# Upper limit of the primary photocurrent in an off-state transistor

**Student:** A lit transistor leaks although its gate holds it off. I want a ceiling on that leakage, but I don't know the mobility, the lifetime or the field in the amorphous silicon. How can there be a ceiling without them?

**Lecturer:** By counting carriers. First the premises:

1. Monochromatic light falls at normal incidence on an exposed channel area $W L_c$. The incident photon flux $P$, in photons per area and time, is uniform there. No light falls elsewhere.
2. A fraction $R$ of the incident photons is reflected at the front, and the rest enters the semiconductor. Light crosses the film of thickness $d$ once, and what reaches the back does not return.
3. The absorption coefficient $a$ is constant in the film and refers to photon flux, with base $e$.
4. An absorbed photon creates at most one electron–hole pair. Thermal generation and impact ionisation are set to zero.
5. The state is steady, and the gate insulator carries no steady current. Carriers enter and leave through source and drain alone, as band electrons and band holes.
6. The source injects no net electrons, and the drain injects no net holes. This is the condition of no photoconductive gain.

I take $q>0$ as the elementary charge, and count the current $I$ as positive when it enters the semiconductor at the drain and leaves at the source.

**Student:** Each photon makes two carriers. Shouldn't the ceiling be $2q$ per photon?

**Lecturer:** Let's count at the contacts. Let $G$ be the number of pairs created per second in the whole film, and $U\ge 0$ the number lost per second by recombination, surfaces included. Let $n_D$ and $n_S$ be the net rates at which electrons leave through drain and source, and $p_D$ and $p_S$ the same for holes. In the steady state the number of each carrier is constant, so creation equals loss:

$$G=n_D+n_S+U,\qquad G=p_D+p_S+U .$$

**Student:** You used the same $U$ twice. Amorphous silicon has traps. They could take electrons and leave the holes alone.

**Lecturer:** Not in the steady state. Suppose the traps capture electrons at the net rate $U_n$ and holes at the net rate $U_p$, each being capture minus emission. The trapped charge then changes at the rate $q(U_p-U_n)$. A steady state makes this zero, so $U_n=U_p$. Direct recombination removes one of each, which keeps the two totals equal.

Now the current. An electron leaving through the drain counts as $+q$ entering there, and a hole leaving through the drain counts as $-q$. Hence

$$I=q(n_D-p_D)=q(G-n_S-U-p_D),$$

where the electron balance replaced $n_D$. At the source, the current leaving the semiconductor is

$$q(p_S-n_S)=q(G-p_D-U-n_S),$$

where the hole balance replaced $p_S$. The two expressions agree. They are one current read at two places, so adding them would count it twice.

**Student:** So a pair that separates completely gives one electron at the drain and one hole at the source, and that is a single $q$ around the circuit.

**Lecturer:** Yes. Premise 6 says $n_S\ge0$ and $p_D\ge0$, and we have $U\ge0$. Each subtracted term can lower the current but cannot raise it:

$$I\le qG .$$

Mobility, lifetime and field affect how large $n_S$, $p_D$ and $U$ are. They don't enter the bound.

**Student:** And if the source does inject electrons?

**Lecturer:** Then $n_S=-g$ with $g>0$, and $I=q(G+g-U-p_D)$. This exceeds $qG$ as soon as $g>U+p_D$. The ceiling therefore depends on premise 6, and a current above $qG$ under the other premises proves injection at a contact.

**Student:** Fine. Now $G$. Why not just multiply the flux by $a d$?

**Lecturer:** Because the flux falls with depth. Let $z$ be the depth below the front surface and $\Phi(z)$ the photon flux there. A slice of thickness $dz$ absorbs $a\Phi\,dz$ photons per area and time, so

$$\frac{d\Phi}{dz}=-a\Phi,\qquad \Phi(0)=(1-R)P .$$

Multiply the equation by $e^{az}$. It becomes $\frac{d}{dz}\left(e^{az}\Phi\right)=0$, so $e^{az}\Phi$ keeps its value at $z=0$:

$$\Phi(z)=(1-R)P\,e^{-az}.$$

The absorption per area and time is the sum over all slices:

$$\int_0^d a\,\Phi(z)\,dz=(1-R)P\int_0^d a\,e^{-az}\,dz=(1-R)P\left[1-e^{-ad}\right].$$

**Student:** Does the factor $1-R$ belong there if $P$ is the flux that enters?

**Lecturer:** No. It belongs there because $P$ is the incident flux. If you start from the flux that has already entered, that flux is $(1-R)P$, and you must not reduce it a second time.

Multiplying by the exposed area gives the photons absorbed per second. By premise 4, $G$ is at most that number:

$$G\le W L_c\,P(1-R)\left[1-e^{-ad}\right].$$

Together with $I\le qG$ this is the result:

$$\boxed{I\le I_{\max}=q\,W L_c\,P\,(1-R)\left[1-e^{-ad}\right]}$$

Equality holds when every absorbed photon makes one pair and $n_S=p_D=U=0$.

**Student:** Suppose there is a metal gate below the film, and it sends light back up. Then I can beat your maximum.

**Lecturer:** You can, because you have dropped premise 2. Write $x=ad$. Of the photons that enter, a fraction $e^{-x}$ reaches the back. Let a fraction $r$ of those return, cross the film once and leave at the front. The second crossing absorbs the fraction $1-e^{-x}$ of what starts it, so the absorbed fraction in total is

$$\left(1-e^{-x}\right)+r e^{-x}\left(1-e^{-x}\right)=\left(1-e^{-x}\right)\left(1+r e^{-x}\right).$$

For $r>0$ this is larger than the single-pass value. The optical factor must match the light path, while $I\le qG$ stays as it is.

**Student:** Back to a single pass. I'd still like to say that half the thickness gives half the leakage.

**Lecturer:** Let's find out when you may. For $t\ge0$ we have $e^{-t}\le1$. Integrating from $0$ to $x$ gives

$$1-e^{-x}=\int_0^x e^{-t}\,dt\le x .$$

With $t$ in place of $x$ this reads $e^{-t}\ge1-t$. Integrating once more gives

$$1-e^{-x}\ge\int_0^x(1-t)\,dt=x-\frac{x^2}{2}.$$

So the linear law

$$I_{\text{lin}}=q\,W L_c\,P(1-R)\,a d$$

lies on or above $I_{\max}$, and the difference is at most the fraction $ad/2$ of $I_{\text{lin}}$. For weakly absorbed light, $ad\ll1$, the limit is nearly linear in $d$.

**Student:** Then a thin film in green light should qualify.

**Lecturer:** Thin compared with what? The test is $d$ against $1/a$. Take a model channel with $d=$ 200 nm at a wavelength $\lambda=$ 550 nm. I assume $a=$ 5 × 10⁴ cm⁻¹ and $R=$ 0.3. The exposed area is 0.05 mm wide and 0.01 mm long, and the incident irradiance is $E=$ 10 W/m².

A photon carries the energy $hc/\lambda$, which is 2.25 eV. The incident photon flux is therefore

$$P=\frac{E\lambda}{hc},$$

or 2.77 × 10¹⁵ cm⁻² s⁻¹. The optical thickness $ad$ is 1, and the film absorbs the fraction 0.632 of the photons that enter. The boxed formula gives

$I_{\max}=$ 9.81 × 10⁻¹⁰ A.

**Student:** And my linear law?

**Lecturer:** It gives 1.55 × 10⁻⁹ A, which is 1.58 times the limit. Doubling the thickness multiplies the limit by

$$\frac{1-e^{-2x}}{1-e^{-x}}=1+e^{-x},$$

which is 1.37 here, not 2. With the assumed absorption coefficient, this channel is outside the linear range in green light, and its ceiling on the primary photocurrent is 9.81 × 10⁻¹⁰ A.

The limit follows the linear law only in the thinnest films, then bends away and levels off towards the current for complete absorption of the entering light, while the linear law keeps rising. Both are plotted against the thickness $d$ for $\lambda=$ 550 nm, $E=$ 10 W/m², $a=$ 5 × 10⁴ cm⁻¹ and $R=$ 0.3, with the exposed area of the model channel. At $d=1/a$, the thickness of our channel, the two are already clearly apart.

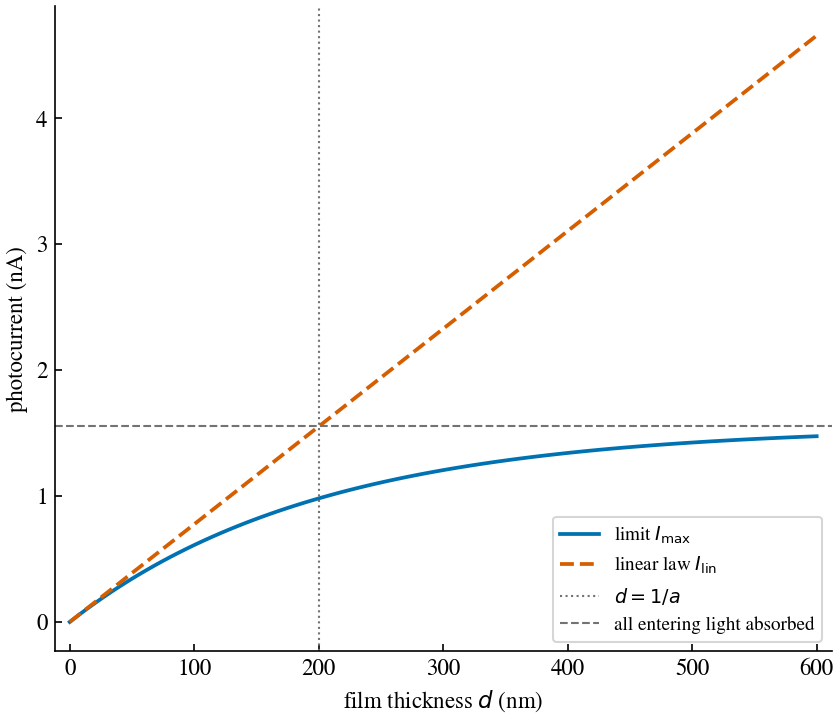

